# Circular states: limits and scaling

## Model and scales

A spinless, nonrelativistic electron is bound to a point core of charge $Ze$ and mass $M$:

$$H=\frac{p^2}{2\mu}-\frac{\kappa}{r},\qquad \kappa=\frac{Ze^2}{4\pi\varepsilon_0},\qquad \mu=\frac{m_eM}{m_e+M}.$$

The dimensions of $\hbar,\mu,\kappa$ are independent, so they form no dimensionless group and fix one length and one energy:

$$a=\frac{\hbar^2}{\mu\kappa}=\frac{a_0}{Z}\Big(1+\frac{m_e}{M}\Big),\qquad E_*=\frac{\kappa}{a}=\frac{Z^2E_h}{1+m_e/M},$$

with $a_0$ the Bohr radius and $E_h$ the hartree. Hence $Z$ and $M$ set the unit of length $a$; the quantum numbers set the shape and the size in units of $a$.

- Heavy core: $E_*\simeq Z^2E_h(1-m_e/M)$.
- Light core: $E_*\simeq Z^2E_h(M/m_e)(1-M/m_e)$.
- Crossover: $M=m_e$.

## The circular state

Take $l=n-1$ and $|m|=l$. With $x=r/a$ and $u=rR$, the radial equation is

$$-\tfrac12u''+\Big[\frac{n(n-1)}{2x^2}-\frac1x\Big]u=\frac{E}{E_*}u.$$

Substitution shows that $u=x^ne^{-x/n}$ solves it with $E_n=-E_*/2n^2$. Thus $R\propto r^{n-1}e^{-r/na}$, and the normalised radial density is

$$P(r)=r^2R^2=\Big(\frac{2}{na}\Big)^{2n+1}\frac{r^{2n}e^{-2r/na}}{(2n)!}.$$

Setting $P'=0$ puts the peak at $r_n=n^2a$. The gamma integral gives, for integer $k\ge-2n$,

$$\langle r^k\rangle=\Big(\frac{na}{2}\Big)^k\frac{(2n+k)!}{(2n)!}.$$

From $k=1,2$, the mean and standard deviation are

$$\langle r\rangle=n\big(n+\tfrac12\big)a,\qquad \Delta r=\frac{na}{2}\sqrt{2n+1},\qquad \frac{\Delta r}{\langle r\rangle}=\frac{1}{\sqrt{2n+1}}.$$

The angular factor $\sin^l\theta\,e^{im\phi}$ gives the weight $(1-w^2)^l$ in $w=\cos\theta$. The derivative of $w(1-w^2)^{l+1}$ integrates to zero over $[-1,1]$, so $\langle1-w^2\rangle=2(l+1)\langle w^2\rangle$. Therefore

$$\langle\cos^2\theta\rangle=\frac1{2n+1},\qquad \Delta z=\sqrt{\langle r^2\rangle\langle\cos^2\theta\rangle}=na\sqrt{\frac{n+1}{2}}.$$

## Small and large n

**Lower end.** At $n=1$ the cloud is isotropic, with $\langle\cos^2\theta\rangle=1/3$ and $\Delta r/\langle r\rangle=1/\sqrt3$.

**Large $n$.** Define $\sigma=an^{3/2}/\sqrt2$. Expanding in $1/n$ at fixed $k$,

$$\langle r^k\rangle\simeq r_n^k\Big[1+\frac{k(k+1)}{4n}\Big],\qquad \Delta r\simeq\sigma\Big(1+\frac1{4n}\Big),\qquad \Delta z\simeq\sigma\Big(1+\frac1{2n}\Big).$$

The cloud becomes a ring of round cross-section. Its thickness grows as $n^{3/2}$ and its radius as $n^2$. The density is independent of $\phi$, so the electron is localised onto an orbit, with no preferred position along it.

**Profile.** With $s=(r-r_n)/\sigma$,

$$\ln\frac{P(r)}{P(r_n)}=2n\ln\Big(1+\frac{s}{\sqrt{2n}}\Big)-\sqrt{2n}\,s=-\frac{s^2}{2}+\frac{s^3}{3\sqrt{2n}}+O\Big(\frac{s^4}{n}\Big).$$

The leading correction skews the Gaussian outward and reaches unity at $|s|=(18n)^{1/6}$.

Compared with the Gaussian $e^{-s^2/2}$, the exact profile $P(r)/P(r_n)$, plotted against $s$ for $n=1$, $5$ and 51, is lower inside the peak radius and higher outside it. At $n=1$ it vanishes at $s=-\sqrt2$, where $r=0$, and has a long outer tail. The skew fades as $n^{-1/2}$, and at $n$ = 51 the profile is close to the Gaussian.

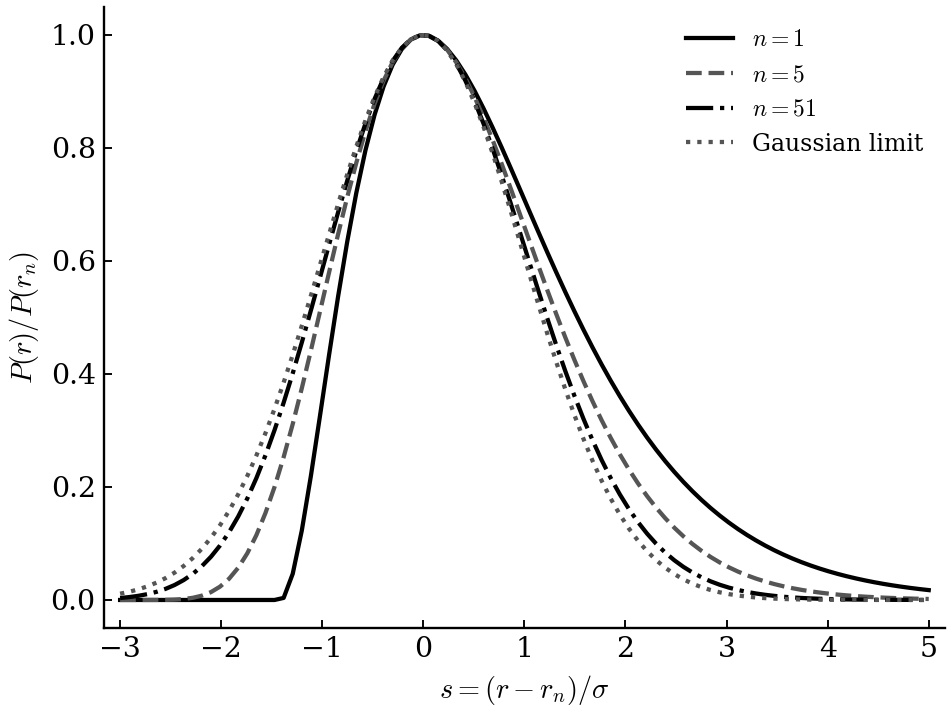

**Classical orbit.** For axial angular momentum $n\hbar$ and cylindrical radius $\rho$, the effective potential is $n^2\hbar^2/2\mu\rho^2-\kappa/\sqrt{\rho^2+z^2}$. Its minimum lies at $\rho=r_n$, $z=0$. Both curvatures there equal $\mu\omega^2$, where $\omega=E_*/\hbar n^3$ is the orbital frequency. The zero-point width $\sqrt{\hbar/2\mu\omega}$ equals $\sigma$: to leading order, the ring's thickness is zero-point motion about the classical circle. The level spacing tends to the same frequency:

$$\frac{E_n-E_{n-1}}{\hbar}=\omega\Big[1+\frac{3}{2n}+O(n^{-2})\Big].$$

**Crossovers.**

- The relative radial width and the rms value of $\cos\theta$ both fall below a tolerance $\delta$ for $n>n_\delta=(\delta^{-2}-1)/2$.
- Neighbouring peaks are $r_{n+1}-r_n=(2n+1)a$ apart. The width $\Delta r$ exceeds this gap when $n^2>4(2n+1)$, that is, for $n>4+2\sqrt5$, about 8.47. Beyond this, neighbouring radial densities overlap even as they sharpen relative to their radii.

## Three further parameters

**Core radius $b$.** Put $y=2b/na$. Repeated integration by parts gives the weight of the Coulomb state inside $b$:

$$W=\int_0^bP\,dr=e^{-y}\sum_{j=2n+1}^{\infty}\frac{y^j}{j!}.$$

For $y\ll2n$ and $y\gg2n$ respectively,

$$W\simeq\frac{e^{-y}y^{2n+1}}{(2n+1)!}\Big(1+\frac{y}{2n+2}\Big),\qquad 1-W\simeq\frac{e^{-y}y^{2n}}{(2n)!}\Big(1+\frac{2n}{y}\Big).$$

The crossover $y=2n$ lies at $n_b=\sqrt{b/a}$.

**Core polarisability volume $\beta$.** The induced dipole adds $-\beta e^2/8\pi\varepsilon_0r^4$. This is rotationally invariant and mixes no states within a shell. To first order, for $n\ge2$,

$$\frac{\delta E_{\rm pol}}{E_n}=\frac{\beta n^2a}{Z}\langle r^{-4}\rangle\simeq\frac{\beta}{Za^3n^6}\Big(1+\frac3n\Big).$$

**Speed.** The orbital speed is $\omega r_n=Z\alpha c/n$, with $\alpha$ the fine-structure constant. For $Z\alpha\ll n$ and $M\gg m_e$, expanding the relativistic kinetic energy adds $-T^2/2\mu c^2$, where $T=p^2/2\mu$. This too is rotationally invariant. Using $\langle T^2\rangle=\langle(E_n+\kappa/r)^2\rangle$ and the moments $k=-1,-2$,

$$\frac{\delta E_{\rm kin}}{E_n}=\frac{(Z\alpha)^2}{4n^2}\,\frac{2n+3}{2n-1}\simeq\frac{(Z\alpha)^2}{4n^2}\Big(1+\frac2n\Big).$$

Both shifts lower the level. Their ratio is

$$\frac{\delta E_{\rm pol}}{\delta E_{\rm kin}}\simeq\Big(\frac{n_0}{n}\Big)^4\Big(1+\frac1n\Big),\qquad n_0^4=\frac{4\beta}{Z^3\alpha^2a^3}.$$

For $n_0\gg1$ they cross at $n_\times\simeq n_0+\tfrac14$.

## Rubidium, n = 51

Model the atom as one electron outside a core with $Z$ = 1 and $M$ = 87 amu. Take an assumed core radius $b$ = 0.2 nm and an assumed polarisability volume $\beta$ = 0.001 nm³. Results involving $b$ or $\beta$ belong to this model.

| Quantity | Value |
|---|---|
| $m_e/M$ | 6.31 × 10⁻⁶ |
| $E_n$ | −5.23 meV |
| $r_n$ | 137.6 nm |
| $\langle r\rangle$ | 139.0 nm |
| $\sigma$ | 13.63 nm |
| $\Delta r$ | 13.70 nm |
| $\Delta z$ | 13.76 nm |
| $\Delta r/\langle r\rangle$ | 0.0985 |
| $\langle\cos^2\theta\rangle$ | 0.00971 |
| $\omega/2\pi$ | 49.60 GHz |
| $(E_n-E_{n-1})/h$ | 51.10 GHz |
| $\log_{10}W$ | -249.5 |
| $\delta E_{\rm pol}/h$ | −0.515 kHz |
| $\delta E_{\rm kin}/h$ | −6.73 kHz |

For $\delta$ = 0.1 the localisation threshold is $n_\delta$ = 49.5. The other crossovers are $n_b$ = 1.94 and $n_\times$ = 26.9. The state lies above all three: it is a ring of relative width below $\delta$, located outside the model core, and its kinetic shift is larger in magnitude than its polarisation shift.